Chemical-potential window of the chalcogen vacancy density in MX₂

Result

Let a compound MX₂ of a metal M and a chalcogen X contain dilute, neutral, non-interacting X vacancies in equilibrium at temperature T, and let its range of stability end at the two elements. The formation energy E of a vacancy is highest at the X-rich limit (index Xr), where the compound coexists with elemental X. It is lowest at the M-rich limit (index Mr), where the compound coexists with elemental M. With ΔG_f < 0 the Gibbs energy of formation per formula unit and k the Boltzmann constant, the formation energies and the vacancy densities n at the two limits obey

E_Xr − E_Mr = |ΔG_f|/2,   n_Mr/n_Xr = R ≡ exp(|ΔG_f|/(2kT)).   (1)

If the entropy of formation of the compound is zero, ΔG_f equals the enthalpy of formation ΔH_f per formula unit, and

E_Xr − E_Mr = |ΔH_f|/2,   n_Mr/n_Xr = exp(|ΔH_f|/(2kT)).   (2)

The ratio contains no property of the vacancy. For a model of WSe₂ at 900 K with an assumed ΔH_f = −1.6 eV and an assumed zero entropy of formation, the formation energy of a selenium vacancy spans 0.80 eV and the two limiting densities differ by a factor of 3.02 × 10⁴.

Problems 1 to 4 prove (1). Problem 5 gives the terms dropped for dilute vacancies, Problem 6 proves (2), and Problem 7 gives the condition for the elements to be the limits. Problem 8 converts the window into a range of vapour pressure. Problems 9 and 10 treat the model of WSe₂.

Premises and conventions

P1. The temperature T and the total pressure P are fixed. The crystal exchanges atoms with its surroundings until equilibrium is reached.

P2. The crystal consists of N formula cells, with N so large that surface terms are dropped. All N metal sites are filled. Of the 2N equivalent X sites, v are vacant, and there is no other defect. The vacant fraction is θ = v/(2N). The vacancy density is n = n_s θ, where n_s is the density of X sites, counted per area of one layer or per volume.

P3. The perfect crystal has the Gibbs energy g₀ per formula unit. Taking one neutral X atom out of it changes its Gibbs energy by w, apart from the entropy of arranging the vacancies. The quantity w includes the relaxation and the changed vibrations around the empty site. It does not depend on the other vacancies.

P4. Each element has a pure condensed reference phase, the one of lowest Gibbs energy at T and P. The Gibbs energies per atom of these phases are g_M and g_X, on the same energy scale as g₀ and w. The Gibbs energy of formation is negative:

ΔG_f = g₀ − g_M − 2g_X < 0.   (3)

Chemical potentials are counted per atom, and their values relative to the elements are Δμ_M = μ_M − g_M and Δμ_X = μ_X − g_X.

P5. No other compound of M and X restricts the range in which MX₂ is stable.

P6. The vacancies are dilute, θ ≪ 1, and terms of relative order θ are dropped. Each step that uses this premise says so.

Problem 1. Chemical potentials of a crystal with vacancies

Show that under P1 to P3 the chemical potentials of the two species in the crystal are

μ_X = −w − kT ln[θ/(1 − θ)],   (4)

μ_M = g₀ + 2w + 2kT ln θ,   (5)

and that they are tied together by

μ_M + 2μ_X = g₀ + 2kT ln(1 − θ).   (6)

Solution. The v vacancies can be placed on the 2N sites in Ω = (2N)!/[v!(2N − v)!] ways, and by P3 all of these have the same energy. For large v and 2N − v, Stirling's formula gives ln Ω = −2N f(θ), with

f(θ) = θ ln θ + (1 − θ) ln(1 − θ).

The entropy of arrangement is k ln Ω, so the Gibbs energy of the crystal is

G = N g₀ + v w + 2NkT f(θ).   (7)

The derivative of f is f′(θ) = ln[θ/(1 − θ)], and f − θf′ = ln(1 − θ). Since θ = v/(2N), the two partial derivatives of (7) are

(∂G/∂v) at fixed N = w + kT ln[θ/(1 − θ)],

(∂G/∂N) at fixed v = g₀ + 2kT ln(1 − θ).

The chemical potentials are derivatives with respect to the numbers of atoms, which are N_M = N and N_X = 2N − v. Adding one X atom at fixed N_M fills one vacancy. Hence μ_X = −∂G/∂v, which is (4).

Adding one M atom at fixed N_X creates one new cell whose two X sites are empty, so N rises by 1 and v by 2. Hence μ_M = ∂G/∂N + 2 ∂G/∂v. The terms in ln(1 − θ) cancel in this sum, which leaves (5). Adding twice (4) to (5) removes w and ln θ and gives (6).

Problem 2. Vacancy density at a given chalcogen potential

Define the formation energy as the Gibbs energy needed to move one X atom from a given site into a reservoir of chemical potential μ_X, that is, E = w + μ_X. Show that the equilibrium fraction is

θ = 1/[1 + exp(E/kT)],   (8)

and that for dilute vacancies

n = n_s exp(−E/kT).   (9)

Solution. In equilibrium the chemical potential (4) of X in the crystal equals that of the reservoir. This condition reads

kT ln[θ/(1 − θ)] = −(w + μ_X) = −E.

Thus θ/(1 − θ) = exp(−E/kT), and solving for θ gives (8). The state is a minimum of G − μ_X N_X at fixed N, because the second derivative of this function with respect to v is kT/[2Nθ(1 − θ)], which is positive.

The same fraction follows without Stirling's formula. In contact with the reservoir, each arrangement of v vacancies has the statistical weight y^v, where y = exp(−E/kT). By the binomial theorem the sum of the weights over all arrangements and all v is Z = (1 + y)^(2N). The mean number of vacancies is y ∂(ln Z)/∂y = 2N y/(1 + y), and division by 2N gives (8) again.

Under P6 the factor 1 − θ is replaced by 1, so θ = exp(−E/kT), which is (9). The removed atom is neutral and no electron is exchanged with an electron reservoir, so E contains no term in the Fermi level. The surroundings enter through μ_X: raising it makes vacancies more costly and lowers their density.

Problem 3. The window of the chalcogen potential

Show that under P1 to P6 the compound is stable in the interval

ΔG_f/2 ≤ Δμ_X ≤ 0,   (10)

whose upper end is the X-rich limit and whose lower end is the M-rich limit.

Solution. Subtract g_M + 2g_X from both sides of (6) and use (3):

Δμ_M + 2Δμ_X = ΔG_f + 2kT ln(1 − θ).   (11)

Under P6 the last term is dropped, and

Δμ_M + 2Δμ_X = ΔG_f.   (12)

One of the two potentials can therefore be chosen, and the other follows.

Moving one X atom from the crystal to elemental X changes the total Gibbs energy by g_X − μ_X = −Δμ_X. If Δμ_X were positive, this transfer would lower the Gibbs energy and elemental X would grow at the expense of the crystal. Stability requires Δμ_X ≤ 0, and equality means that the two phases coexist. The same argument for an M atom requires Δμ_M ≤ 0. By P5 there is no further condition.

According to (12), the condition Δμ_M ≤ 0 is the same as ΔG_f − 2Δμ_X ≤ 0, or Δμ_X ≥ ΔG_f/2. Together with Δμ_X ≤ 0 this is (10). The two ends are

X-rich limit: Δμ_X = 0 and Δμ_M = ΔG_f,

M-rich limit: Δμ_X = ΔG_f/2 and Δμ_M = 0.

The window of the chalcogen potential has the width |ΔG_f|/2. That of the metal potential is twice as wide, because a formula unit holds two X atoms for each M atom.

Problem 4. Formation energies and densities at the two limits

Prove (1). Show also that at the point Δμ_X = −λ|ΔG_f|/2 of the window, with 0 ≤ λ ≤ 1, the density is

n = n_Xr R^λ.   (13)

Solution. Insert μ_X = g_X + Δμ_X in the definition of E:

E = E_Xr + Δμ_X,   with E_Xr = w + g_X.   (14)

The formation energy is a linear function of Δμ_X with unit slope. At the lower end of (10) it takes the value

E_Mr = E_Xr + ΔG_f/2 = E_Xr − |ΔG_f|/2,

which is the first part of (1). By (9) the two densities are

n_Xr = n_s exp(−E_Xr/kT),   n_Mr = n_s exp(−E_Mr/kT).

In their quotient the site density n_s and the removal energy w cancel:

n_Mr/n_Xr = exp[(E_Xr − E_Mr)/kT] = exp(|ΔG_f|/(2kT)).

This is the second part of (1). At an intermediate point, (14) gives E = E_Xr − λ|ΔG_f|/2, and (9) turns this into (13). The density rises monotonically from the X-rich to the M-rich limit, and at the centre of the window it is the geometric mean of the two limiting values. A decrease of Δμ_X by kT ln 10 multiplies it by ten.

The factor 1/2 can also be obtained by following the atoms. Create two vacancies. At the X-rich limit the two removed atoms join elemental X, at a total cost of 2w + 2g_X. At the M-rich limit they combine with one atom of elemental M into one new formula unit of the crystal, at a total cost of 2w + g₀ − g_M. By (3) the second cost minus the first is ΔG_f. One formation reaction is shared between two vacancies, so each is cheaper by |ΔG_f|/2.

Problem 5. The terms dropped for dilute vacancies

Give up P6, keep P1 to P5, and suppose that E_Xr > |ΔG_f|/2. Show that the ratio of the limiting densities and the width W of the window of Δμ_X are

n_Mr/n_Xr = R/(1 − θ_Xr),   (15)

W = |ΔG_f|/2 − kT ln(1 − θ_Mr).   (16)

Solution. The X-rich limit is still defined by Δμ_X = 0, so (8) gives

θ_Xr = 1/[1 + exp(E_Xr/kT)],   or   θ_Xr = (1 − θ_Xr) exp(−E_Xr/kT).

For the M-rich limit, subtract g_M from (5). With g₀ − g_M = ΔG_f + 2g_X and E_Xr = w + g_X, the result is

Δμ_M = ΔG_f + 2E_Xr + 2kT ln θ.

This vanishes at

θ_Mr = exp[−(E_Xr − |ΔG_f|/2)/kT] = R exp(−E_Xr/kT),

which is less than 1 by the supposition. Dividing θ_Mr by θ_Xr gives (15). In terms of θ_Mr the metal potential at any vacant fraction is

Δμ_M = 2kT ln(θ/θ_Mr).   (17)

By (17), a crystal with θ > θ_Mr is unstable against the precipitation of M. By (4), μ_X rises as θ falls, so a crystal with θ < θ_Xr is unstable against the separation of X. The stable fractions are those between θ_Xr and θ_Mr.

Setting Δμ_M = 0 in (11) gives Δμ_X = ΔG_f/2 + kT ln(1 − θ_Mr) at the M-rich limit. The other end lies at zero, so the width is (16).

To first order in the fractions, the ratio in (1) thus receives the relative correction θ_Xr, and the width receives the addition kTθ_Mr. Since θ_Mr is the largest stable fraction, P6 holds across the whole window when θ_Mr ≪ 1, that is, when exp[−(E_Xr − |ΔG_f|/2)/kT] ≪ 1.

Problem 6. Enthalpy and entropy of formation

Return to dilute vacancies. Write ΔG_f = ΔH_f − TΔS_f, with ΔH_f < 0 and with ΔS_f the entropy of formation per formula unit. Show that

R = exp(|ΔH_f|/(2kT)) · exp(ΔS_f/(2k)),   (18)

and deduce (2). With β = 1/(kT), show that at fixed P and for any ΔS_f

∂(ln R)/∂β = |ΔH_f|/2.   (19)

Solution. Both ΔG_f and ΔH_f are negative, so

|ΔG_f| = −ΔH_f + TΔS_f = |ΔH_f| + TΔS_f.

Inserting this in the definition of R gives (18). For ΔS_f = 0 the second factor equals 1 and |ΔG_f| = |ΔH_f|, so both parts of (1) become (2). A negative entropy of formation narrows the window and lowers the ratio, and a positive one widens the window and raises the ratio. The vibrational entropy of the vacancy itself is part of w and has already cancelled in Problem 4.

For the slope, write ln R = −βΔG_f/2. The Gibbs–Helmholtz relation at fixed pressure states that ∂(βΔG_f)/∂β = ΔH_f. Hence ∂(ln R)/∂β = −ΔH_f/2, which is (19). Here ΔH_f is taken at the temperature considered, and it may vary with temperature.

Define the formation enthalpy of the vacancy along either limit as H = ∂(βE)/∂β. By (9), it equals −∂(ln θ)/∂β, the activation energy of the equilibrium fraction along that limit. Since ln R = ln θ_Mr − ln θ_Xr, equation (19) gives

H_Xr − H_Mr = |ΔH_f|/2.

The formation enthalpies at the two limits therefore differ by |ΔH_f|/2 whatever the entropy of formation, while the density ratio in (2) needs ΔS_f = 0.

Problem 7. The condition for the elements to be the limits

Let a second compound MX_s of fixed composition, with s > 0 and s ≠ 2, have the Gibbs energy of formation ΔG_s per M atom. Show that it leaves the window (10) intact if

ΔG_s ≥ sΔG_f/2 for s < 2,   ΔG_s ≥ ΔG_f for s > 2.   (20)

Find the density ratio when this condition is violated and MX₂ keeps a stable range.

Solution. Building one unit of MX_s from atoms at the potentials μ_M and μ_X changes the Gibbs energy by ΔG_s − Δμ_M − sΔμ_X. The second compound does not grow if this change is not negative, that is, if Δμ_M + sΔμ_X ≤ ΔG_s. Eliminating Δμ_M with (12) gives

(s − 2)Δμ_X ≤ ΔG_s − ΔG_f.

For s < 2, division by the negative number s − 2 gives a lower bound,

Δμ_X ≥ (ΔG_f − ΔG_s)/(2 − s).

This bound minus the lower end ΔG_f/2 of (10) equals (sΔG_f/2 − ΔG_s)/(2 − s). The bound removes no part of the window when this difference is not positive, which is the first condition in (20).

For s > 2 the inequality is an upper bound,

Δμ_X ≤ (ΔG_s − ΔG_f)/(s − 2).

It removes no part of the window when it is not negative, which is the second condition in (20). Premise P5 is thus the statement that every other compound of M and X satisfies (20).

If some compounds violate (20), let L be the highest of all lower bounds and U the lowest of all upper bounds, those of the elements included. MX₂ keeps a stable range if L < U. Equations (9) and (14) hold within that range, so the densities at its ends differ by the factor exp[(U − L)/kT]. Because U − L is then smaller than |ΔG_f|/2, this factor is smaller than R. The value R is therefore an upper bound on the ratio of any two equilibrium densities of the dilute neutral vacancy at the given T and P.

Problem 8. The window as a range of vapour pressure

Let the chalcogen reservoir be an ideal gas containing X₂ molecules at the partial pressure p, with an inert gas keeping the total pressure at P. Let p_Xr be the partial pressure of X₂ in equilibrium with elemental X at T. Show that under P1 to P6

n = n_Xr (p/p_Xr)^(−1/2),   p_Mr/p_Xr = exp(−|ΔG_f|/kT) = 1/R².   (21)

Solution. The chemical potential of a molecule of an ideal gas is kT ln p plus a function of temperature. Equilibrium between a molecule and two X atoms of the crystal makes this potential equal to 2μ_X. At p = p_Xr the same potential equals 2g_X. Subtraction removes the function of temperature:

Δμ_X = (kT/2) ln(p/p_Xr).   (22)

Inserting (22) in (14) and then in (9) gives the first part of (21). At the M-rich limit Δμ_X = −|ΔG_f|/2, and (22) gives the second part.

For p above p_Xr the element X condenses. For p below p_Mr, (12) makes Δμ_M positive, and the crystal decomposes into metal and vapour. Between these pressures, halving the vacancy density takes a fourfold pressure, and the window spans twice as many decades in pressure as in density. At the point λ of (13) the pressure is p/p_Xr = R^(−2λ).

Problem 9. Selenium vacancies in a model of WSe₂ at 900 K

Take M = W and X = Se under P1 to P6. For the geometry use the lattice constants of 2H-WSe₂, a = 3.282 Å and c = 12.96 Å (compiled values at 300 K, listed by arXiv:1605.07067), and keep them unchanged at 900 K. The hexagonal cell holds two layers with one formula unit each. For the energies take the assumed values ΔH_f = −1.6 eV and ΔS_f = 0, and an assumed Se-rich formation energy E_Xr = 2.6 eV. The energies and vacancy densities that follow are those of this model.

Find the window, the ratio of the limiting densities and the densities themselves, and check P6.

Solution. The cell has the basal area A = (√3/2)a² = 0.0933 nm². One layer has two Se sites in this area, so its site density is

n_s = 2/A = 2.14 × 10¹⁵ cm⁻².

The cell of volume Ac holds four Se sites, which gives 4/(Ac) = 3.31 × 10²² cm⁻³ for the stacked crystal.

At 900 K the thermal energy is kT = 77.6 meV. With ΔG_f = ΔH_f, the window (10) is

−0.80 eV ≤ Δμ_Se ≤ 0.

By (2) the formation energy falls from 2.60 eV at the Se-rich limit to E_Mr = 1.80 eV at the W-rich limit. The exponent of the ratio is |ΔH_f|/(2kT) = 10.32, so

n_Mr/n_Xr = R = 3.02 × 10⁴.

One decade of density corresponds to kT ln 10 = 0.179 eV of selenium potential, and the window covers 4.48 decades.

Equation (9) gives the limiting values. At the Se-rich limit the vacant fraction is θ_Xr = 2.76 × 10⁻¹⁵, and the density is 5.91 cm⁻² per layer, or 9.13 × 10⁷ cm⁻³. At the W-rich limit the fraction is θ_Mr = 8.33 × 10⁻¹¹, and the density is 1.79 × 10⁵ cm⁻² per layer, or 2.75 × 10¹² cm⁻³.

Equations (13), (14) and (21) give the values across the window, with p the partial pressure of Se₂:

λ | Δμ_Se (eV) | E (eV) | n per layer (cm⁻²) | p/p_Xr
0 (Se-rich) | 0 | 2.60 | 5.91 | 1
1/4 | −0.20 | 2.40 | 77.9 | 0.00576
1/2 | −0.40 | 2.20 | 1030 | 3.31 × 10⁻⁵
3/4 | −0.60 | 2.00 | 1.35 × 10⁴ | 1.91 × 10⁻⁷
1 (W-rich) | −0.80 | 1.80 | 1.79 × 10⁵ | 1.10 × 10⁻⁹

The largest fraction, θ_Mr, is far below 1, so P6 holds throughout. By (15) and (16), the relative correction to the ratio is 2.8 × 10⁻¹⁵ and the addition to the width is 6.5 × 10⁻¹² eV.

Problem 10. Using the selenium window at 900 K

For the model of Problem 9, answer the following.

(a) Which Se₂ pressures keep the equilibrium density at or below 1000 cm⁻² per layer?

(b) Can a density of 1.0 × 10¹² cm⁻² per layer be an equilibrium density of the stable crystal?

(c) How does the ratio respond to an assumed increase of 0.1 eV in E_Xr, to the same increase in |ΔH_f|, and to an assumed entropy of formation ΔS_f = −5k? Each change is made separately.

Solution. (a) The target density n_t lies between n_Xr and n_Mr, so it is reached inside the window. By (21) the condition n ≤ n_t reads

p/p_Xr ≥ (n_Xr/n_t)² = 3.50 × 10⁻⁵.

The allowed pressures run from this value up to p/p_Xr = 1. By (22) the lowest of them corresponds to Δμ_Se = −0.398 eV. No pressure within the window brings the equilibrium density below n_Xr = 5.91 cm⁻².

(b) The stated density exceeds n_Mr by a factor of 5.6 × 10⁶. By (17) the tungsten potential in such a crystal is

Δμ_W = 2kT ln(n/n_Mr) = 2.41 eV.

This is positive. Moving one W atom to elemental tungsten removes one cell and two vacancies and lowers the Gibbs energy by this amount. The stated density is therefore not an equilibrium density of the stable model crystal at 900 K at any selenium pressure.

(c) Raising E_Xr by δ = 0.1 eV raises E_Mr by the same amount. Both densities are multiplied by exp(−δ/kT) = 0.275, and their ratio is unchanged.

Raising |ΔH_f| by δ at fixed E_Xr leaves n_Xr unchanged and lowers E_Mr by δ/2. The W-rich density and the ratio are both multiplied by exp(δ/(2kT)) = 1.91.

With ΔS_f = −5k, the Gibbs energy of formation is ΔG_f = −1.21 eV, and the window narrows to 0.606 eV. By (18) the ratio is multiplied by exp(ΔS_f/(2k)) = 0.0821. The selenium vacancy densities of the model at the W-rich and Se-rich limits then differ by a factor of 2480, compared with exp(|ΔH_f|/(2kT)) = 3.02 × 10⁴ for zero entropy of formation.

How does the range of equilibrium densities change with temperature? The plot shows the limiting densities of the model against T, with n_s, E_Xr = 2.6 eV and ΔH_f = −1.6 eV held fixed; the stable crystal lies between the Se-rich curve and the W-rich curve for the chosen ΔS_f, and their distance on the logarithmic axis measures R. Both limits rise on heating while their ratio falls, and ΔS_f = −5k lowers the W-rich curve by the same factor of 0.0821 at every temperature, as (18) requires.

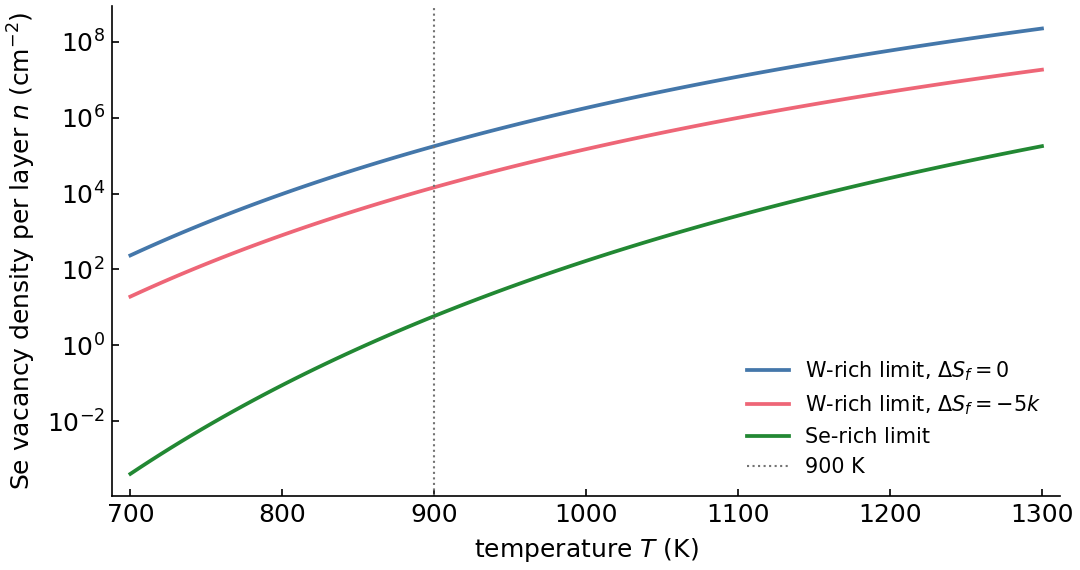

